Dear Ines,

The splitting of the lowest pair of levels at the X point of a zincblende crystal is, to first order in the potential, set by one number: the difference between its two atomic potentials at the (200) reflection. The eight problems below derive this and apply it to ZnSe.

Premises. One electron moves in a local potential V(r), a sum of spherically symmetric atomic potentials; spin–orbit coupling is left out. The cubic lattice constant is a, the fcc primitive cell has volume Ω = a³/4, and G = (2π/a)(h,k,l). I write V(r) = Σ V_G exp(iG·r) and choose the zero of energy so that V_000 = 0. The origin is the centre of a bond. Atom 1 sits at −τ and atom 2 at +τ, with τ = (a/8)(1,1,1). In ZnSe atom 1 is Zn and atom 2 is Se.

PROBLEM 1. Express V_G through the potentials of the two atoms.

Solution. Define the atomic form factors

  v_j(G) = (1/Ω) ∫ v_j(r) exp(−iG·r) d³r, j = 1, 2,

with the integral over all space. They are real and depend on |G| alone, because the atoms are spherical. Moving an atom from the origin to a position d multiplies its Fourier coefficient by exp(−iG·d). Hence

  V_G = v₁ exp(iG·τ) + v₂ exp(−iG·τ).

Split the exponentials into cosine and sine and define

  V_S = v₁ + v₂, V_A = v₁ − v₂.

Then

  V_G = V_S cos(G·τ) + i V_A sin(G·τ).

The phase is G·τ = (2π/a)(a/8)(h+k+l) = π(h+k+l)/4. In diamond the two atoms are equal, so V_A = 0 for every G. Exchanging the labels of the atoms reverses the sign of V_A.

PROBLEM 2. Which reflections lose V_S, and which lose V_A?

Solution. First find the allowed G. The fcc translations (a/2)(1,1,0), (a/2)(0,1,1) and (a/2)(1,0,1) must give phases that are multiples of 2π. This makes h+k, k+l and h+l even, so h, k, l are all even or all odd.

For h+k+l = 4n+2 the phase is nπ + π/2. The cosine vanishes and V_S drops out. For h+k+l = 4n the phase is nπ, the sine vanishes and V_A drops out. For odd h+k+l both parts survive, each with weight 1/√2 in modulus. Examples:

  (hkl)   G·τ     V_G
  (111)   3π/4    (−V_S + iV_A)/√2
  (200)   π/2     iV_A
  (220)   π       −V_S
  (311)   5π/4    −(V_S + iV_A)/√2
  (222)   3π/2    −iV_A

The coefficient V_200 is therefore zero in diamond and purely antisymmetric in zincblende.

PROBLEM 3. Which free-electron waves meet at X, and at what energies?

Solution. Take X = (2π/a)(1,0,0). The plane waves of this Bloch vector have wave vectors (2π/a)K with K = (1+h, k, l), and with V = 0 their energies are ε|K|², where

  ε = ħ²(2π/a)²/(2m).

If h, k, l are all even, K has the form (odd, even, even). The smallest |K|² is then 1, for K = (±1,0,0), and the next is 5. If h, k, l are all odd, K has the form (even, odd, odd). The smallest |K|² is then 2, for the four vectors K = (0,±1,±1), and the next is 6.

The empty lattice thus has a pair of waves at ε and a group of four at 2ε. I call the pair |1⟩ and |−1⟩ after the first component of K. Their wave vectors differ by the reciprocal vector (200).

PROBLEM 4. Find the splitting of the lowest pair to first order in the potential.

Solution. Between normalised plane waves, ⟨K|V|K′⟩ = V_(K−K′). Degenerate perturbation theory requires the potential within the pair. Its diagonal elements are V_000 = 0, and its off-diagonal element is

  ⟨1|V|−1⟩ = V_200 = iB, with B = V_A(200).

The matrix to diagonalise is

  |   ε    iB |
  |  −iB    ε |

From (E − ε)² = B² follow the levels E = ε ± B and the splitting

  Δ₁ = 2|V_A(200)|.

In diamond B = 0, and the pair stays degenerate at this order. In zincblende it splits by twice the modulus of the antisymmetric form factor. The choice of origin does not affect this: a shift multiplies V_200 by a phase factor, and only its modulus enters the splitting.

"First order" has a definite meaning here. Multiply every form factor by a common strength λ. Then Δ₁ gives the term of the splitting that is linear in λ.

PROBLEM 5. On which atom does each of the two states sit?

Solution. The eigenvectors of the matrix are

  φ₊ = (|1⟩ − i|−1⟩)/√2 with energy ε + B,
  φ₋ = (|1⟩ + i|−1⟩)/√2 with energy ε − B.

Their densities, scaled to an average of 1, are

  |φ±|² = 1 ∓ sin(4πx/a).

On the planes of atom 1, at x = −a/8, the sine is −1. There the density of φ₊ is 2 and that of φ₋ is 0. On the planes of atom 2, at x = +a/8, the roles are reversed. Both patterns repeat with period a/2, so the statement holds for every atomic plane normal to x.

The energies can be checked in real space. The two coefficients V_200 and V_−200 add up to the potential −2B sin(4πx/a). Its average over the density of φ₊ is +B, and over that of φ₋ it is −B. If atom 1 has the less attractive potential at this reflection, then B > 0, and the state on atom 1 is the upper one.

PROBLEM 6. In diamond, do higher orders split the pair?

Solution. They do not, and two symmetry operations show it. Let P invert space about the bond centre, (Pψ)(r) = ψ(−r). It exchanges the two sublattices, so it is a symmetry when the atoms are equal. Let D rotate by half a turn about the axis parallel to y through the atom at +τ:

  (Dψ)(x,y,z) = ψ(a/4 − x, y, a/4 − z).

It maps each sublattice onto itself. Both operations turn X into −X, which differs from X by a reciprocal vector, so both act within the Bloch functions at X.

Now apply them in the two possible orders:

  (PDψ)(r) = ψ(x + a/4, −y, z + a/4),
  (DPψ)(r) = ψ(x − a/4, −y, z − a/4).

The arguments differ by the lattice translation T = (a/2)(1,0,1). A Bloch function at X changes under T by the factor exp(iπ) = −1. Hence PD = −DP at X.

Since P commutes with the Hamiltonian and P² = 1, the energy eigenstates can be chosen even or odd under P. If ψ is even, Dψ is odd, and the reverse. The two are independent and have the same energy, so every orbital level at X in diamond is at least twofold degenerate, to all orders in V.

In zincblende P exchanges unlike atoms and is no longer a symmetry. The argument then fails, in line with the splitting of Problem 4.

PROBLEM 7. Include the four waves at 2ε. How does the zincblende splitting change?

Solution. Keep the six waves of Problem 3 and write

  S = V_S(111), A = V_A(111), B = V_A(200), U = V_S(220).

These are all the form factors that connect the six waves. Let |s,t⟩ be the wave with K = (0,s,t), and let w = (S + iA)/√2. The rule of Problem 1 gives these elements with the lowest pair:

  wave      from |1⟩    from |−1⟩
  |+,+⟩      w          −w*
  |−,−⟩     −w           w*
  |+,−⟩      w*          w
  |−,+⟩      w*          w

The pair therefore couples to just two combinations,

  p = (|+,+⟩ − |−,−⟩)/√2, q = (|+,−⟩ + |−,+⟩)/√2.

The other two, with the opposite relative signs, stay at 2ε − U. Within p and q the diagonal energies are 2ε + U, and ⟨p|V|q⟩ = 2iB. This has the same form as the matrix of Problem 4, so its eigenvectors are χ± = (p ∓ iq)/√2, with energies 2ε + U ± 2B.

Next, let V act on φ₊. The table gives

  ⟨p|V|φ₊⟩ = w + iw*, ⟨q|V|φ₊⟩ = −i(w + iw*).

So φ₊ couples to χ₊ and not to χ₋, with an element of modulus √2|w + iw*| = √2|S + A|. In the same way φ₋ couples to χ₋ alone, with modulus √2|S − A|. The problem has split into two 2×2 blocks:

  upper sign: levels ε + B and 2ε + U + 2B, coupling √2|S + A|,
  lower sign: levels ε − B and 2ε + U − 2B, coupling √2|S − A|.

The lower root of each block is

  E± = (3ε + U ± 3B)/2 − √{ [(ε + U ± B)/2]² + 2(S ± A)² }.

Since S + A = 2v₁(111) and S − A = 2v₂(111), the state on atom 1 is pushed down by the (111) form factor of atom 1, and the state on atom 2 by that of atom 2.

In diamond A = B = 0, the two blocks coincide and E₊ = E₋, as Problem 6 requires. In zincblende, expansion to second order in the form factors gives

  E₊ − E₋ ≈ 2B − 8SA/ε.

The linear term is the result of Problem 4. Within the six waves, it dominates when

  4|V_S(111) V_A(111)| ≪ ε |V_A(200)|

and the form factors are small compared with ε. When S·A and B have opposite signs, the second-order term increases the splitting.

PROBLEM 8. Apply the result to ZnSe.

Solution. The compiled lattice constant of zincblende ZnSe is a = 5.6676 Å at room temperature (listed by Albrecht, 1997). It fixes the empty lattice:

  2π/a = 1.11 Å⁻¹, ε = 4.68 eV.

The free-electron pair lies at this energy and the group of four at 9.37 eV.

For the form factors I use a model with assumed values:

  V_A(200) = 1.5 eV
  V_S(111) = −3 eV
  V_A(111) = 2.5 eV
  V_S(220) = 0.1 eV

The energies below belong to this model with the lattice constant of ZnSe; they are not measured levels of ZnSe.

By Problem 2, V_200 = i × 1.5 eV. The symmetric part has cancelled, whatever its size. The first-order levels are 3.18 eV and 6.18 eV, and their splitting is

  Δ₁ = 2|V_A(200)| = 3.00 eV.

The lower state sits on the Se planes and the upper one on the Zn planes, because V_A(200) is positive in the model. If both atoms were given the same potential, so that V_A = 0 while V_S stayed as it is, the six-wave calculation would put both states at 2.20 eV, with no splitting.

Now test the first-order value against the six waves. The couplings are √2|S + A| = 0.707 eV for the Zn state and √2|S − A| = 7.78 eV for the Se state. The second exceeds the distance of 3.28 eV between the two levels it connects, so first order cannot be trusted at full strength. The roots are

  E₋ = −3.13 eV (Se planes), E₊ = 6.10 eV (Zn planes),

and the splitting is 9.23 eV, more than twice Δ₁. The product S·A is negative while B is positive, which is the case in which the second-order term of Problem 7 widens the splitting.

Reducing all four form factors by the common strength λ brings out the first-order law:

  λ       2λ|V_A(200)| (eV)   six waves (eV)   ratio
  1       3.00                9.23             3.08
  0.1     0.300               0.428            1.43
  0.01    0.0300              0.0313           1.04

At the smallest strength in the table the two splittings agree to within a tenth, and the expansion of Problem 7 shows that their ratio tends to 1 as λ goes to zero.

λ runs from 0.01 to 1 in the figure, which plots both splittings on logarithmic axes, with a = 5.6676 Å and the full-strength form factors held at V_A(200) = 1.5 eV, V_S(111) = −3 eV, V_A(111) = 2.5 eV and V_S(220) = 0.1 eV. The curves nearly coincide at the weak end; as λ grows, the six-wave splitting rises above the first-order line, reaching 3.08 times its value at full strength.

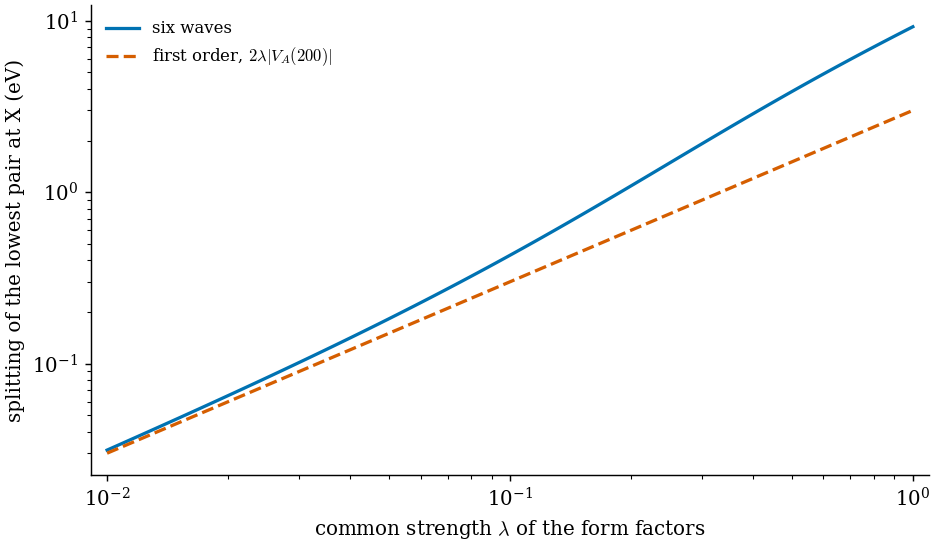

For ZnSe this means that a nonzero V_A(200) splits the lowest pair at X by 2|V_A(200)| to first order. With the form factors assumed here, a measured splitting could not be halved to obtain V_A(200): the (111) form factors contribute more than half of it.

Yours,
Tomas